Apparent activation energy of entropy-driven NiSi₂ nucleation: comments in the margin

THE PASSAGE

In the model, NiSi₂ forms from NiSi and Si by a reaction that takes up heat and raises the entropy [1]. Its driving force is proportional to T − Tc, and the nucleation barrier is B = b/(T − Tc)² [2]. Epitaxy halves the interface energy [3]. The nucleation rate is I = I₀ exp[−(Q + B)/(kT)], and its apparent activation energy is E = Q + B + 2TB/(T − Tc) [4, 5]. Two slopes and one ratio of rates determine Tc, B and Q [6 to 9], with errors that follow from those of the data [10 to 14].

THE PROBLEM

Two films are annealed at T = 1020 K. In film 1 the nuclei have ordinary interfaces. In film 2 they are epitaxial, and their interface energy is half as large. The following values are made for this exercise and rounded as data are; the stated standard errors include the rounding.

Apparent activation energy, film 1: E₁ = 11.4 ± 0.3 eV
Apparent activation energy, film 2: E₂ = 2.9 ± 0.1 eV
Nucleation rate, film 1: I₁ = 1.6 × 10⁵ cm⁻² s⁻¹, ± 10 %
Nucleation rate, film 2: I₂ = 5.2 × 10⁸ cm⁻² s⁻¹, ± 10 %
Temperature difference between the films: 0 ± 1 K

Find the temperature Tc at which the driving force vanishes, the barrier B of film 1 at T, and the energy Q, each with its standard error.

Premises: nucleation is isothermal and steady, and T > Tc. I₀, Q and Tc are the same in both films. I₀, Q, b and the interface energies do not depend on temperature. Elastic energy is left out of the model. All energies are per nucleation event, and k is the Boltzmann constant.

THE COMMENTS

[1] "Takes up heat and raises the entropy": where Tc comes from.

Let ΔH and ΔS be the enthalpy and entropy of reaction per volume of NiSi₂ formed, both positive and independent of temperature. The driving force per volume is the free energy released:

g = −(ΔH − TΔS) = ΔS (T − Tc), with Tc = ΔH/ΔS.

It is positive above Tc. Heating therefore acts twice on the rate: it supplies thermal energy, and it enlarges the driving force. The second action is the source of the extra term in E.

[2] "The barrier is b/(T − Tc)²": no sphere is needed.

Take a nucleus of fixed shape and linear size x, with surface αx² and volume vx³. If γ is its mean interface energy per area, forming it costs

W(x) = αγx² − vgx³.

Setting dW/dx = 0 gives the critical size x* = 2αγ/(3vg). Inserting it gives

B = W(x*) = (4/9 − 8/27) α³γ³/(v²g²) = 4α³γ³/(27v²g²).

With g = ΔS (T − Tc) this is b/(T − Tc)², where b = 4α³γ³/(27v²ΔS²). For a sphere of radius x, α = 4π and v = 4π/3, and the barrier becomes 16πγ³/(3g²).

The shape, γ and ΔS enter through the one constant b. Multiplying γ by f² and ΔS by f³, with any positive factor f, leaves b unchanged. The data of this problem can thus yield b, but not γ and ΔS separately.

[3] "Halves the interface energy": the barrier falls by a factor of eight.

At fixed shape and driving force, B is proportional to γ³. Replacing γ by γ/2 over the whole surface term gives film 2 the barrier B/8. The letter B without further mark belongs to film 1 from here on.

[4] "Apparent activation energy": the missing differentiation.

The apparent activation energy is defined by the slope of an Arrhenius plot:

E = −k d(ln I)/d(1/T) = kT² d(ln I)/dT.

From ln I = ln I₀ − (Q + B)/(kT) it follows that

d(ln I)/dT = (Q + B)/(kT²) − (1/(kT)) dB/dT.

The barrier has the derivative dB/dT = −2b/(T − Tc)³ = −2B/(T − Tc). Multiplication by kT² gives

E = Q + B + 2TB/(T − Tc).

The sign of the last term is positive because the barrier falls on heating. A compact form is

E = Q + AB, with A = 1 + 2T/(T − Tc) = (3T − Tc)/(T − Tc).

The amplification factor A depends on T and Tc, but not on the interface energy. Both films share it.

As T approaches Tc from above, B grows without bound and Q loses its weight in the sum Q + B. The ratio E/(Q + B) then approaches 2Tc/(T − Tc), which also grows without bound. This is the sense in which E can greatly exceed Q + B.

[5] "Exceeds Q + B": what the slope reads and what sets the rate.

B is a free energy. Its entropy part is S* = −dB/dT = 2B/(T − Tc), and its enthalpy part is H* = B + TS*. Hence E = Q + H*: the slope reads the enthalpy of the barrier, while the rate at T depends on its free energy.

The tangent to the Arrhenius plot at T has the form ln I = ln I_app − E/(kT). Equating it to the true rate at T gives

ln I_app = ln I₀ + (E − Q − B)/(kT) = ln I₀ + 2B/(k(T − Tc)).

A large excess of E over Q + B thus comes with a large factor I_app/I₀, and the two compensate at T. An Arrhenius fit that reads I_app as I₀ misses the factor exp(S*/k). Its size for film 1 is given in [9].

[6] "Two slopes and one ratio": three equations for three unknowns.

The slopes of the two films are

E₁ = Q + AB,
E₂ = Q + AB/8.

In the ratio of the rates at equal temperature, I₀ and Q cancel:

L = ln(I₂/I₁) = (B − B/8)/(kT) = 7B/(8kT).

Subtracting the slopes removes Q:

D = E₁ − E₂ = 7AB/8.

Dividing D by kTL removes B as well, so that

A = D/(kTL).

The data thus give the amplification factor before any of the three parameters is known.

[7] Solving for the parameters.

From A − 1 = 2T/(T − Tc) follow

T − Tc = 2T/(A − 1) and Tc = T(A − 3)/(A − 1).

The ratio of the rates gives the barrier, and the slopes give Q:

B = 8kTL/7,
Q = E₂ − D/7 = (8E₂ − E₁)/7.

A positive Tc below T requires A > 3. Data with 1 < A ≤ 3 would contradict the premise that ΔH and ΔS are both positive.

[8] The numbers.

L = ln(I₂/I₁) = 8.09
D = E₁ − E₂ = 8.50 eV
kT = 0.0879 eV
A = D/(kTL) = 12.0

The condition A > 3 is met. The inversion yields

T − Tc = 186 K
Tc = 834 K
B = 0.812 eV in film 1, and B/8 = 0.102 eV in film 2
Q = 1.69 eV
b = B(T − Tc)² = 2.81 × 10⁴ eV K²

[9] Reading the result back.

In film 1 the sum Q + B is 2.50 eV, and the term 2TB/(T − Tc) adds 8.90 eV. The apparent energy is 4.56 times Q + B. In film 2 the corresponding ratio is 1.62. Halving the interface energy lowers Q + B by 0.711 eV, but it lowers the apparent energy by 8.50 eV. Taking D for the change of the barrier would overstate that change by the factor A.

Both ratios rise on cooling toward Tc, that of film 1 far more steeply. The curves show E₁/(Q + B) and E₂/(Q + B/8) against temperature, with Q, b and Tc fixed at the values found in [8]; the vertical line marks the annealing temperature of 1020 K.

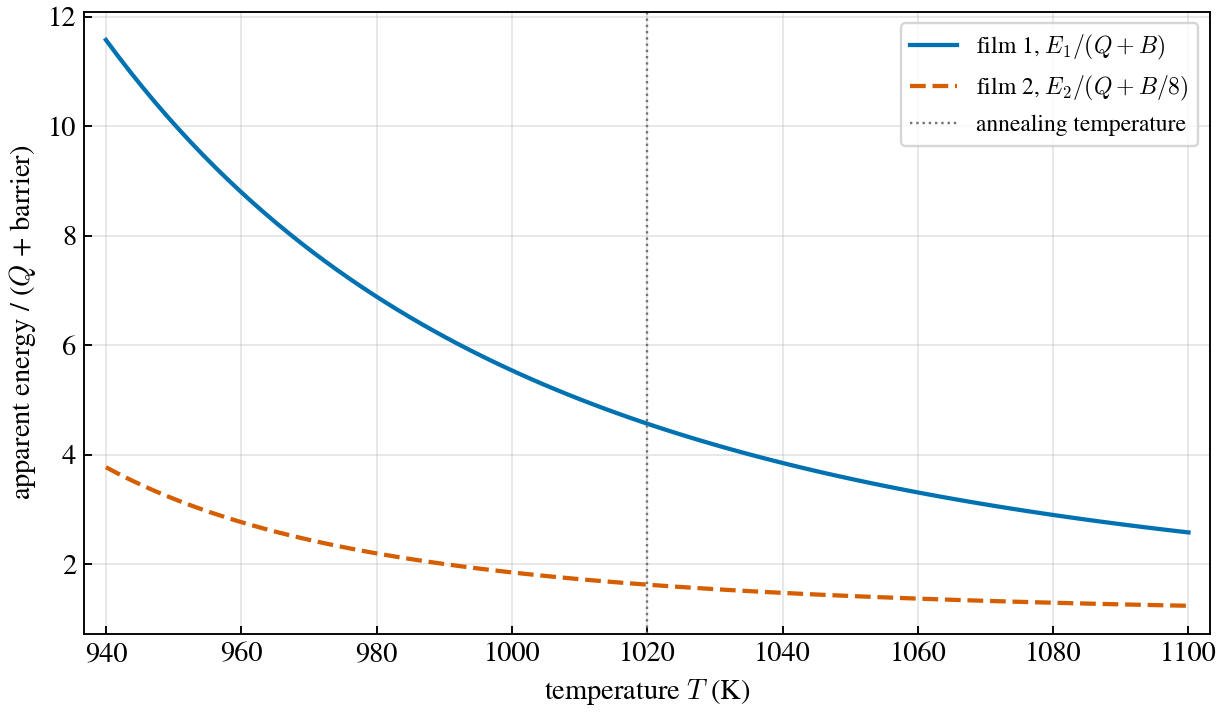

The apparent prefactor of film 1 exceeds I₀ by 44.0 powers of ten, from the expression in [5].

[10] "Errors that follow from those of the data": first the differentials.

For small errors dE₁, dE₂ and dL the formulas of [7] give

dB/B = dL/L,
dQ = (8 dE₂ − dE₁)/7.

For Tc, use d[(A − 3)/(A − 1)]/dA = 2/(A − 1)² and dA/A = dD/D − dL/L:

dTc = G (dD/D − dL/L), with G = 2TA/(A − 1)² and dD = dE₁ − dE₂.

Here G = 203 K, so an error of one percent in D or L moves Tc by 2.03 K. The derivative of A/(A − 1)² is −(A + 1)/(A − 1)³, which is negative for A > 1. At given T and given relative errors of D and L, a stronger amplification therefore fixes Tc more closely.

The constant b needs its own differential, because B and T − Tc both contain L. From b = B(T − Tc)²,

db/b = [3 + 2/(A − 1)] dL/L − [2 + 2/(A − 1)] dD/D.

[11] A temperature difference enters three times.

Let film 2 be at T, and let film 1 be at T + δ although T is recorded for it. The recorded rate of film 1 is then too high for T, and L is changed by

dL = −E₁δ/(kT²).

The recorded slope changes as well. With the recorded temperature in the Arrhenius plot, it is kT² times d(ln I)/dT taken at T + δ. To first order in δ its change is kT² d²(ln I)/dT² times δ. Since E = kT² d(ln I)/dT, this equals (dE₁/dT − 2E₁/T)δ.

From E = Q + B − T dB/dT follows dE/dT = −T d²B/dT² = −6TB/(T − Tc)². Hence

dE₁ = −[6TB/(T − Tc)² + 2E₁/T] δ.

The three entries are the shifted rate, the shifted apparent energy and the shifted temperature scale of the plot. For δ = 1 K they amount to dL = −0.127 and dE₁ = −0.166 eV.

In dTc the two changes have opposite effects. Through L, Tc moves by 3.19 K; through D, it moves by −3.96 K. The sum is −0.769 K, less than half of either part in magnitude. B has no such compensation and changes by −0.0128 eV. Q changes by 0.0237 eV.

Adding the parts before squaring is essential here. Squaring them separately would treat one error δ as if it were two independent ones.

[12] From differentials to standard errors.

The errors of E₁, E₂, I₁, I₂ and δ are taken as independent. The temperature of film 2 is taken as free of error. The rates give σ_L² = (σ_I₁/I₁)² + (σ_I₂/I₂)², hence σ_L = 0.14. Write B_δ, Q_δ and T_δ for the changes of B, Q and Tc per kelvin of δ found in [11]. Then

σ_B² = (Bσ_L/L)² + (B_δσ_δ)²,
σ_Q² = (8σ_E₂/7)² + (σ_E₁/7)² + (Q_δσ_δ)²,
σ_Tc² = G²[(σ_E₁² + σ_E₂²)/D² + (σ_L/L)²] + (T_δσ_δ)².

The results are

Tc = 834 ± 8.4 K
B = 0.812 ± 0.019 eV
Q = 1.69 ± 0.12 eV

For b, the same rule applied to the last formula of [10] gives a relative error of 9.9 %.

The largest part of σ_Q comes from E₂, although E₂ has the smaller error of the two slopes. Its weight in Q is eight times that of E₁. A better value of Q thus calls first for a better slope of the epitaxial film.

The linear formula can be tested by repeating the inversion with D raised by its standard error 0.32 eV. Tc then rises by 7.26 K, against 7.56 K from the differential.

[13] A measured slope has a width.

Suppose each slope was drawn between T − 10 K and T + 10 K. Since E is the derivative of ln I with respect to −1/(kT), such a chord gives the mean of E over the interval of 1/T. It need not equal E at T.

With the inferred parameters the chord of film 1 lies 0.059 eV above E₁, and that of film 2 lies 0.0073 eV above E₂. Both differences are smaller than the standard errors of the slopes. They have a definite sign, however, and could be subtracted from the data before a second inversion.

[14] "Halves": what happens if the factor is not one half.

Let the interface energy of film 2 be λγ. Its barrier is λ³B, and the steps of [6] give

L = (1 − λ³)B/(kT),
D = (1 − λ³)AB.

The factor 1 − λ³ cancels in D/(kTL). The value of Tc is therefore independent of λ, provided λ is not 1. The other two parameters become

B = kTL/(1 − λ³),
Q = E₂ − λ³D/(1 − λ³).

Differentiation at λ = 1/2 gives dB = (6/7)B dλ and dQ = −(48/49)D dλ. If λ were larger than one half by 0.02, B would rise by 0.014 eV and Q would fall by 0.17 eV. That fall exceeds the standard error of Q in [12].

The errors in [12] thus hold under the premise of halving. The temperature Tc does not need that premise: it needs the same Tc, Q and I₀ in both films, and barriers that differ by a constant factor.